\section*{Weyl inequalities for Hermitian matrices}

\subsection*{1. Conventions and statement}

Let $A$ and $E$ be Hermitian $n\times n$ matrices, with $n$ finite. The matrix $A$ is the unperturbed Hamiltonian, and $E$ is a perturbation of any size. By the spectral theorem, a Hermitian matrix $M$ has real eigenvalues and an orthonormal basis of eigenvectors. We list the eigenvalues in ascending order, each repeated according to its multiplicity:
\begin{equation}
\lambda_1(M)\le\lambda_2(M)\le\dots\le\lambda_n(M).
\end{equation}
The label $k$ in $\lambda_k$ is thus a position in a list, and it is not tied to a particular eigenvector. A dagger denotes the conjugate transpose, $I$ is the identity, and $\|x\|^2=x^\dagger x$. The extreme eigenvalues of the perturbation and their spread are written
\begin{equation}
e_-=\lambda_1(E),\qquad e_+=\lambda_n(E),\qquad w=e_+-e_-.
\end{equation}
The spectral norm $\|E\|_2$ is the largest value of $\|Ex\|$ over unit vectors $x$. Expanding $x$ in eigenvectors of $E$ turns $\|Ex\|^2$ into a weighted mean of the squared eigenvalues, so
\begin{equation}\label{eq:norm}
\|E\|_2=\max(|e_-|,|e_+|).
\end{equation}

As a first case take two levels, with $d\ge0$ and $v$ real:
\begin{equation}
A=\begin{pmatrix}-d&0\\0&d\end{pmatrix},\qquad
E=\begin{pmatrix}0&v\\v&0\end{pmatrix}.
\end{equation}

\begin{quote}
\textbf{Predict 1.} For $d>0$ the second-order shift of the upper level is $v^2/(2d)$, which grows without bound as $d\to0$ at fixed $v\ne0$. Does the full shift do the same?
\end{quote}

It does not. The eigenvalues $\mu$ of $A+E$ satisfy $\mu^2=d^2+v^2$, so the upper level moves by $\sqrt{d^2+v^2}-d$. The expansion of this shift in $v$ begins with $v^2/(2d)$. But $d^2+v^2\le(d+|v|)^2$, so the shift is at most $|v|$, a value reached at the degeneracy $d=0$. Here $|v|$ is the largest eigenvalue of $E$.

The general statement to be proved is the pair of Weyl inequalities
\begin{equation}\label{eq:weyl}
\lambda_k(A)+e_-\le\lambda_k(A+E)\le\lambda_k(A)+e_+,
\qquad k=1,\dots,n.
\end{equation}

\subsection*{2. First route: the min--max principle}

\paragraph{Step 1. Write the energy of a vector as a mean.}
For a Hermitian $M$ and a vector $x\ne0$, define the Rayleigh quotient $R_M(x)=x^\dagger Mx/x^\dagger x$. Let $u_1,\dots,u_n$ be orthonormal eigenvectors of $M$, in the order of their eigenvalues, and expand $x=\sum_jc_ju_j$. Then
\begin{equation}\label{eq:mean}
R_M(x)=\frac{\sum_j|c_j|^2\lambda_j(M)}{\sum_j|c_j|^2}.
\end{equation}
Introduce a lower and an upper subspace, which share the vector $u_k$:
\begin{equation}
L_k=\mathrm{span}(u_1,\dots,u_k),\qquad
U_k=\mathrm{span}(u_k,\dots,u_n).
\end{equation}

\begin{quote}
\textbf{Predict 2.} What is the largest value of $R_M$ on $L_k$? What is its smallest value on $U_k$?
\end{quote}

Both equal $\lambda_k(M)$. Equation \eqref{eq:mean} is a mean with non-negative weights, so it lies between the smallest and the largest eigenvalue that enter it. On $L_k$ these eigenvalues are at most $\lambda_k(M)$, and on $U_k$ they are at least $\lambda_k(M)$. The choice $x=u_k$ gives equality in both cases:
\begin{equation}\label{eq:ends}
\max_{x\in L_k}R_M(x)=\lambda_k(M)=\min_{x\in U_k}R_M(x).
\end{equation}
Here and below the zero vector is excluded from every maximum and minimum.

\paragraph{Step 2. Count dimensions.}
Let $S$ be any subspace of dimension $k$. The quotient $R_M$ has a maximum on $S$, because it does not depend on the length of $x$ and is continuous on the compact unit sphere of $S$.

\begin{quote}
\textbf{Predict 3.} Can $S$ be chosen so that this maximum lies below $\lambda_k(M)$? Compare the dimensions of $S$ and $U_k$ before you answer.
\end{quote}

No such choice exists. The dimension of $U_k$ is $n-k+1$, and the sum $S+U_k$ has dimension at most $n$. The dimension formula for two subspaces gives
\begin{equation}
\dim(S\cap U_k)\ge k+(n-k+1)-n=1.
\end{equation}
Hence $S$ contains a non-zero vector of $U_k$. By \eqref{eq:ends}, the quotient of that vector is at least $\lambda_k(M)$, so
\begin{equation}\label{eq:trial}
\lambda_k(M)\le\max_{x\in S}R_M(x)
\qquad\text{whenever }\dim S=k.
\end{equation}
The subspace $S=L_k$ gives equality. We have proved the Courant--Fischer min--max principle,
\begin{equation}\label{eq:minmax}
\lambda_k(M)=\min_{\dim S=k}\;\max_{x\in S}R_M(x).
\end{equation}
Its right-hand side contains no eigenvectors, so two different matrices can be compared on the same trial subspace.

\paragraph{Step 3. Add the perturbation.}
The quotient is linear in the matrix, and \eqref{eq:mean} applied to $E$ confines $R_E$ between the extreme eigenvalues of $E$:
\begin{equation}\label{eq:add}
R_{A+E}(x)=R_A(x)+R_E(x),\qquad e_-\le R_E(x)\le e_+.
\end{equation}

\begin{quote}
\textbf{Predict 4.} Which trial subspace in \eqref{eq:trial} turns \eqref{eq:add} into an upper bound on $\lambda_k(A+E)$ in terms of $\lambda_k(A)$?
\end{quote}

Take the lower subspace of the unperturbed matrix, $S=L_k(A)$, on which the maximum of $R_A$ is $\lambda_k(A)$. Then
\begin{equation}\label{eq:upper}
\begin{aligned}
\lambda_k(A+E)&\le\max_{x\in L_k(A)}\bigl[R_A(x)+R_E(x)\bigr]\\
&\le\max_{x\in L_k(A)}R_A(x)+e_+=\lambda_k(A)+e_+.
\end{aligned}
\end{equation}
If $\lambda_k(A)=\lambda_{k+1}(A)$, the subspace $L_k(A)$ depends on the choice of eigenvectors, but \eqref{eq:ends} holds for each choice, and so does the bound.

\paragraph{Step 4. Undo the perturbation.}
Regard $A+E$ as the starting matrix and $-E$ as the perturbation. The largest eigenvalue of $-E$ is $-e_-$, so \eqref{eq:upper} applied to this pair reads
\begin{equation}
\lambda_k(A)\le\lambda_k(A+E)-e_-.
\end{equation}
This is the lower inequality in \eqref{eq:weyl}, and the first derivation is complete.

\subsection*{3. Second route: the secular equation}

This route uses no result of Section 2. We first locate all eigenvalues of
\begin{equation}
B'=B+zz^\dagger,
\end{equation}
where $B$ is Hermitian and $z$ is a column vector, and then build $E$ from terms of this form. For $z=0$ nothing changes, so let $z\ne0$. The added term then has rank one: it sends a vector $x$ to the multiple $(z^\dagger x)z$ of $z$.

\paragraph{Step 1. Set aside the levels that do not couple.}

\begin{quote}
\textbf{Predict 5.} Suppose that $B$ has a threefold degenerate eigenvalue. How many independent vectors of that eigenspace are certain to remain eigenvectors of $B'$ with the same eigenvalue?
\end{quote}

Two are certain to remain, since the single linear condition $z^\dagger x=0$ removes at most one dimension. To use this, choose the eigenbasis of $B$ as follows. In each eigenspace on which $z$ has a non-zero projection, take the normalised projection as the first basis vector and call it active. Complete it to an orthonormal basis of that eigenspace. In the remaining eigenspaces take any orthonormal basis.

Every basis vector that is not active is orthogonal to $z$, so it is an eigenvector of $B'$ with its old eigenvalue. Call these vectors spectators. There is at most one active vector in each eigenspace, so the $m$ active vectors have distinct eigenvalues $b_1<\dots<b_m$. Their span contains $z$, and both $B$ and $B'$ map it into itself. On this span,
\begin{equation}
B'=D+zz^\dagger,\qquad D=\mathrm{diag}(b_1,\dots,b_m),
\end{equation}
where the components $z_1,\dots,z_m$ of $z$ are the lengths of the projections and are therefore real and positive.

\paragraph{Step 2. Reduce the active block to one scalar equation.}
For a real $\mu$ different from all $b_j$, form the non-zero vector $x=(D-\mu I)^{-1}z$. Direct multiplication gives
\begin{equation}
(D+zz^\dagger-\mu I)\,x=z+z\,(z^\dagger x)=f(\mu)\,z,
\end{equation}
with the secular function
\begin{equation}\label{eq:secular}
f(\mu)=1+\sum_{j=1}^m\frac{z_j^2}{b_j-\mu}.
\end{equation}
Each zero of $f$ is thus an eigenvalue of the active block. Between its poles $f$ increases strictly, because
\begin{equation}
f'(\mu)=\sum_{j=1}^m\frac{z_j^2}{(b_j-\mu)^2}>0.
\end{equation}

\begin{quote}
\textbf{Predict 6.} Find the sign of $f$ just above and just below a pole, and its limit at large $\mu$. Where are the zeros, and do they supply all $m$ eigenvalues?
\end{quote}

As $\mu$ approaches $b_j$ from above, $f\to-\infty$, and as $\mu$ approaches $b_{j+1}$ from below, $f\to+\infty$. By the intermediate value theorem there is a zero between these neighbouring poles, and strict increase makes it unique. Above $b_m$ the function rises from $-\infty$ towards $1$, which gives one more zero. The zeros $\mu_j$ therefore satisfy
\begin{equation}\label{eq:interlace}
b_1<\mu_1<b_2<\mu_2<\dots<b_m<\mu_m.
\end{equation}
An $m\times m$ matrix has at most $m$ distinct eigenvalues, so these zeros are the whole spectrum of the active block.

\paragraph{Step 3. Restore the ordering.}
Pair each $\mu_j$ with $b_j$, and pair each spectator level with itself. Counting multiplicity, this matches the eigenvalues of $B'$ one to one with those of $B$, and no eigenvalue of $B'$ lies below its partner.

\begin{quote}
\textbf{Predict 7.} An active level may rise past a spectator, which changes the positions of both in the ordered list. Can the $k$th entry of the list decrease as a result?
\end{quote}

It cannot. The $k$ lowest eigenvalues of $B'$ have $k$ partners in the list of $B$, and each of these partners is at most $\lambda_k(B')$. Thus $B$ has at least $k$ eigenvalues that do not exceed $\lambda_k(B')$, which means
\begin{equation}\label{eq:mono}
\lambda_k(B)\le\lambda_k(B+zz^\dagger),\qquad k=1,\dots,n.
\end{equation}

For a worked case take $B=\mathrm{diag}(0,0,2)$ and $z=(1,1,1)^{\mathsf T}$. The spectator is $(1,-1,0)^{\mathsf T}/\sqrt2$, with eigenvalue $0$. The active levels are $b_1=0$ and $b_2=2$, with weights $z_1^2=2$ and $z_2^2=1$, so
\begin{equation}
f(\mu)=1-\frac2\mu+\frac1{2-\mu}=\frac{(\mu-1)(\mu-4)}{\mu(\mu-2)}.
\end{equation}
The ordered spectrum changes from $(0,0,2)$ to $(0,1,4)$, in agreement with \eqref{eq:interlace} and \eqref{eq:mono}.

\paragraph{Step 4. Assemble the perturbation.}
Let $\phi_j$ be orthonormal eigenvectors of $E$ with eigenvalues $e_j$. Then $E=\sum_je_j\phi_j\phi_j^\dagger$ and $I=\sum_j\phi_j\phi_j^\dagger$.

\begin{quote}
\textbf{Predict 8.} A term with $e_j<0$ is not of the form $zz^\dagger$. Which multiple of $I$ should be subtracted from $E$ to remove every negative coefficient?
\end{quote}

Subtract $e_-I$. In the same way, subtracting $E$ from $e_+I$ leaves no negative coefficient:
\begin{equation}
\begin{aligned}
E-e_-I&=\sum_{j=1}^ny_jy_j^\dagger,&\quad y_j&=\sqrt{e_j-e_-}\;\phi_j,\\
e_+I-E&=\sum_{j=1}^n\tilde y_j\tilde y_j^\dagger,&\quad \tilde y_j&=\sqrt{e_+-e_j}\;\phi_j.
\end{aligned}
\end{equation}
Start from $A+e_-I$ and add the terms $y_jy_j^\dagger$ one at a time, arriving at $A+E$. Continue with the terms $\tilde y_j\tilde y_j^\dagger$, arriving at $A+e_+I$. Every intermediate matrix is Hermitian, so \eqref{eq:mono} applies to each addition, and
\begin{equation}
\lambda_k(A+e_-I)\le\lambda_k(A+E)\le\lambda_k(A+e_+I).
\end{equation}
Adding a real multiple of $I$ moves all eigenvalues by the same amount and preserves their order. Hence $\lambda_k(A+e_\pm I)=\lambda_k(A)+e_\pm$, which gives \eqref{eq:weyl} for the second time.

\subsection*{4. What each route assumes}

\paragraph{Shared premises.}
Both routes take $A$ and $E$ to be Hermitian matrices on the same finite-dimensional space, and both compare eigenvalues at equal positions in the ordered lists. Neither expands in powers of $E$, assumes that $A$ and $E$ commute, or requires distinct eigenvalues of $A$.

\paragraph{The first route.}
It uses eigenbases of $A$ and $A+E$, the dimension formula for subspaces, and the linearity of the Rayleigh quotient in the matrix. Hermiticity enters through the weighted mean \eqref{eq:mean}. Degeneracy needs no separate step, because the dimension count does not involve the values of the eigenvalues. The perturbation enters through the two bounds in \eqref{eq:add}. Consequently any numbers $r_\pm$ with $r_-\le R_E(x)\le r_+$ for all $x\ne0$ can replace $e_\pm$ in the proof, and $E$ need not be diagonalised.

\paragraph{The second route.}
It uses eigenbases of $E$ and of each intermediate matrix, the intermediate value theorem, and a count of roots. It involves no extremum over trial vectors or subspaces. Hermiticity makes the poles in \eqref{eq:secular} real, and the form $zz^\dagger$ makes their weights positive. Degeneracy is removed by setting the spectators aside, and finite dimension ends the chain of additions after at most $2n$ steps. This route also yields \eqref{eq:interlace}: under one rank-one addition, each active level except the highest stays below the next old active level, however long the vector $z$ is.

\begin{quote}
\textbf{Predict 9.} If Hermiticity is dropped, must an eigenvalue still move by no more than $\|E\|_2$? Try, with $0<\eta<1$,
\begin{equation}
A=\begin{pmatrix}0&1\\0&0\end{pmatrix},\qquad
E=\begin{pmatrix}0&0\\\eta&0\end{pmatrix}.
\end{equation}
\end{quote}

Both eigenvalues of $A$ are zero, while those of $A+E$ satisfy $\mu^2=\eta$. They move by $\sqrt\eta$, which exceeds $\|E\|_2=\eta$. The premise of Hermiticity therefore cannot simply be omitted.

\subsection*{5. Consequences for levels and gaps}

Return to Hermitian $A$ and $E$. By \eqref{eq:weyl}, each shift lies in the interval $[e_-,e_+]$. With \eqref{eq:norm} this gives, whatever the degeneracy,
\begin{equation}\label{eq:shift}
|\lambda_k(A+E)-\lambda_k(A)|\le\|E\|_2.
\end{equation}
Now suppose that $A$ has a gap $G=\lambda_{k+1}(A)-\lambda_k(A)>0$. Define the perturbed gap at the same position in the list, $G'=\lambda_{k+1}(A+E)-\lambda_k(A+E)$.

\begin{quote}
\textbf{Predict 10.} Which property of $E$ limits the change of the gap: its norm or its spread? Consider $E=cI$ with a large real $c$.
\end{quote}

The perturbation $cI$ has norm $|c|$ and zero spread, and it leaves the gap unchanged. In general, the lower edge ends at or below $\lambda_k(A)+e_+$, and the upper edge ends at or above $\lambda_{k+1}(A)+e_-$. Subtraction gives $G'\ge G-w$, and the other two inequalities give $G'\le G+w$:
\begin{equation}\label{eq:gap}
G-w\le G'\le G+w.
\end{equation}
Thus \emph{the gap survives if} $e_+-e_-<G$. In that case the open interval from $\lambda_k(A)+e_+$ to $\lambda_{k+1}(A)+e_-$ contains no eigenvalue of $A+E$, and $k$ eigenvalues lie below it. Since $w\le2\|E\|_2$, the condition $\|E\|_2<G/2$ is also sufficient.

Both bounds in \eqref{eq:gap} can be reached. For $A=\mathrm{diag}(0,G)$, the choice $E=\mathrm{diag}(e_+,e_-)$ with $w\le G$ gives $G'=G-w$, and the gap closes at $w=G$. The choice $E=\mathrm{diag}(e_-,e_+)$ gives $G'=G+w$ for any spread. The condition $w<G$ is therefore sufficient but not necessary.

\subsection*{6. A model semiconductor chain with hopping disorder}

Describe a one-dimensional semiconductor channel by the Su--Schrieffer--Heeger (SSH) model with fixed bonds and independent electrons. There are $N$ cells closed into a ring, with $N$ even and two orbitals per cell. The orbitals $|l\rangle$, $l=0,\dots,2N-1$, are orthonormal, with $|2N\rangle=|0\rangle$ and zero on-site energy. The Hamiltonian is
\begin{equation}
A=-\sum_l\tau_l\bigl(|l\rangle\langle l+1|+|l+1\rangle\langle l|\bigr),
\end{equation}
where $\tau_l=t_1$ for even $l$, $\tau_l=t_2$ for odd $l$, and $t_1>t_2>0$.

Put amplitudes $\alpha e^{iqj}$ on orbital $2j$ and $\beta e^{iqj}$ on orbital $2j+1$. The ring allows $q=2\pi p/N$ with $p=0,\dots,N-1$. The eigenvalue equations are $\varepsilon\alpha=-(t_1+t_2e^{-iq})\beta$ and $\varepsilon\beta=-(t_1+t_2e^{iq})\alpha$, so
\begin{equation}
\varepsilon_\pm(q)=\pm\sqrt{t_1^2+t_2^2+2t_1t_2\cos q}.
\end{equation}
In each band the levels at $q$ and $2\pi-q$ coincide, so all levels other than those at $q=0$ and $q=\pi$ are doubly degenerate. Because $N$ is even, $q=\pi$ is allowed, and the gap between levels $N$ and $N+1$ is
\begin{equation}\label{eq:ssh}
G=2(t_1-t_2).
\end{equation}

Hopping disorder replaces $\tau_l$ by $\tau_l+\delta_l$, with real $\delta_l$ and $|\delta_l|\le\delta$. No probability distribution is assumed. The perturbation is
\begin{equation}
E=-\sum_l\delta_l\bigl(|l\rangle\langle l+1|+|l+1\rangle\langle l|\bigr).
\end{equation}

\begin{quote}
\textbf{Predict 11.} The perturbation contains $2N$ bond terms. Can its norm grow without bound as the ring is made longer?
\end{quote}

It cannot, because each orbital belongs to two bonds. For a vector with components $x_l$,
\begin{equation}
|x^\dagger Ex|\le2\delta\sum_l|x_l||x_{l+1}|
\le\delta\sum_l\bigl(|x_l|^2+|x_{l+1}|^2\bigr)=2\delta\,x^\dagger x.
\end{equation}
Taking $x$ to be an eigenvector of $E$ shows that $\|E\|_2\le2\delta$.

Let $\Gamma$ be the diagonal matrix with entries $(-1)^l$. Every bond joins an even orbital to an odd one, so $\Gamma E\Gamma=-E$. Thus $E$ and $-E$ have the same spectrum, which gives $e_-=-e_+$ and $w=2\|E\|_2\le4\delta$. Equation \eqref{eq:gap} becomes
\begin{equation}\label{eq:sshbound}
G'\ge G-2\|E\|_2\ge G-4\delta.
\end{equation}
For every even $N$ and every pattern of disorder, the gap therefore survives if
\begin{equation}
\delta<\delta_c=\frac G4=\frac{t_1-t_2}{2}.
\end{equation}
The interval $|\varepsilon|<G/2-2\delta$ then contains no level.

\begin{quote}
\textbf{Predict 12.} Could a better argument lower the factor $4$ in \eqref{eq:sshbound}? Look for the pattern that does most to equalise the two hoppings.
\end{quote}

The pattern $\delta_l=-(-1)^l\delta$ weakens every strong bond and strengthens every weak one. The ring remains periodic, with hoppings $t_1-\delta$ and $t_2+\delta$. For $\delta\le\delta_c$ its bands give $G'=2(t_1-t_2-2\delta)=G-4\delta$, so the gap closes at $\delta=\delta_c$. The factor $4$ cannot be lowered, and $G-4\delta$ is the smallest gap among all allowed patterns in this range.

For numbers, take the assumed model parameters $t_1=1.5$ eV, $t_2=1.0$ eV, $N=12$ and $\delta=0.15$ eV. The model has $G=1$ eV and $\delta_c=0.250$ eV, and its guaranteed gap is 0.400 eV. The table compares \eqref{eq:gap} with numerical diagonalisation of $E$ and $A+E$ for five patterns. All energies are in eV, and the argument of the sine is in radians.

\begin{center}
\begin{tabular}{lcccc}
\hline
Pattern & $w$ & $G-w$ & $G'$ & $G+w$\\
\hline
$\delta_l=-(-1)^l\delta$ & 0.600 & 0.400 & 0.400 & 1.600\\
$\delta_l=\delta$ & 0.600 & 0.400 & 1.000 & 1.600\\
$\delta_l=(-1)^l\delta$ & 0.600 & 0.400 & 1.600 & 1.600\\
$\delta_l=\delta\sin(l^2)$ & 0.479 & 0.521 & 0.858 & 1.479\\
$\delta_0=-\delta$, others zero & 0.300 & 0.700 & 0.971 & 1.300\\
\hline
\end{tabular}
\end{center}

The first three patterns have the same spread $4\delta$. The first reaches the lower bound, the second leaves the gap unchanged, and the third reaches the upper bound. The spread thus bounds the perturbed gap without determining it. The last two patterns give gaps strictly between the bounds. For the sine pattern, the largest shift of any level, degenerate levels included, is 0.0824 eV, below the limit $\|E\|_2=0.239$ eV set by \eqref{eq:shift}.

The gap of the pattern $\delta_l=-(-1)^l\delta$ falls along the lower bound $G-4\delta$, closes at $\delta_c=0.250$ eV, and reopens once the strong and weak bonds have exchanged roles. The figure follows $G'$ against $\delta$ for all five patterns, at fixed $t_1=1.5$ eV, $t_2=1.0$ eV and $N=12$. The opposite alternating pattern rises along the upper bound $G+4\delta$, and the other three stay between the two bounds.

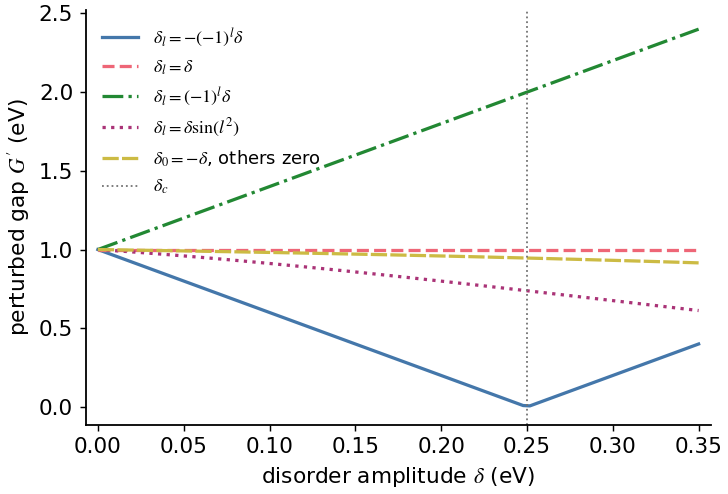

\begin{quote}
\textbf{Predict 13.} Add on-site disorder, a real diagonal matrix $V$ with entries between $-W$ and $W$. What condition on $\delta$ and $W$ now guarantees a gap?
\end{quote}

Apply \eqref{eq:weyl} to the pair $E$ and $V$, at the lowest and the highest position in the list. The eigenvalues of $E+V$ lie between $-2\delta-W$ and $2\delta+W$, so their spread is at most $4\delta+2W$. By \eqref{eq:gap}, the gap of $A+E+V$ survives if
\begin{equation}
4\delta+2W<2(t_1-t_2).
\end{equation}
With the assumed parameters, the model keeps a gap for every allowed hopping pattern and every on-site pattern with $W<0.200$ eV.